# Counting the traps in sample X

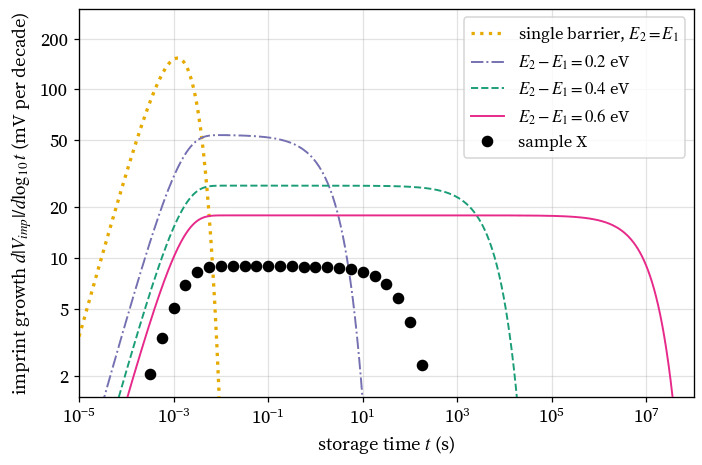

Model run at 300 K: a hafnia ferroelectric on a 1 nm dielectric interlayer. During storage, electrons fill interface traps for good, and the hysteresis loop shifts along the voltage axis (imprint). Capture barriers are spread evenly from $E_1=0.6$ eV to $E_2$. The coloured curves all have $N=10^{13}$ traps per cm². Sample X is computed too, with the same interlayer, but its label gives neither $N$ nor $E_2$.

**Noticed.** Going from blue to teal to magenta, each plateau is lower and lasts longer. X breaks the order. Its plateau is the lowest of all, yet its right-hand edge falls between those of blue and teal.

**Idea.** X has fewer traps, not a wider spread of barriers. With $10^{13}$ traps, a plateau half as high as magenta's would need twice magenta's spread, 1.2 eV, and would outlast everything drawn here.

**Spread first, from times only.** The rise follows $1-e^{-t/\tau_1}$ and the fall $e^{-t/\tau_2}$, where $\tau_1$ and $\tau_2$ are the capture times at the lowest and highest barrier. Each passes half height at $0.69$ of its own $\tau$, so the ratio of the two half-height times is $\tau_2/\tau_1$. I marked half of X's plateau height on both flanks and counted the decades between the marks: about five. Capture time grows as $e^{E/kT}$, so

$$E_2-E_1\approx 5\times2.303\times25.85\ \text{meV}\approx0.30\ \text{eV}.$$

That belongs between blue and teal, as the edge said.

**Now the height.** The plateau measures traps per unit of barrier energy, $N/(E_2-E_1)$. X has half of magenta's value, over half of magenta's spread:

$$N_X\approx10^{13}\times\frac12\times\frac{0.30}{0.60}=2.5\times10^{12}\ \text{cm}^{-2}.$$

A quarter of the traps.

**Cross-check in volts.** The area under the curve, with heights taken in mV and not as drawn on the log scale, is the final loop shift. For X, plateau height times five decades gives about 45 mV. Full trapping of $10^{13}$ cm⁻² gives 181 mV. A quarter again.

**What if the barriers moved?** This run keeps each barrier fixed. If trapped electrons raised the barriers still to be crossed, the plateau would become lower and longer, and my 0.30 eV would contain that rise as well as the original spread. The area wouldn't care: because the traps never empty here, all of them still end up full, however slowly, and the final shift is the same. So in this model the trap count is safest from the area under the whole curve, right through the final drop. The plateau height alone can't separate few traps from widely spread ones.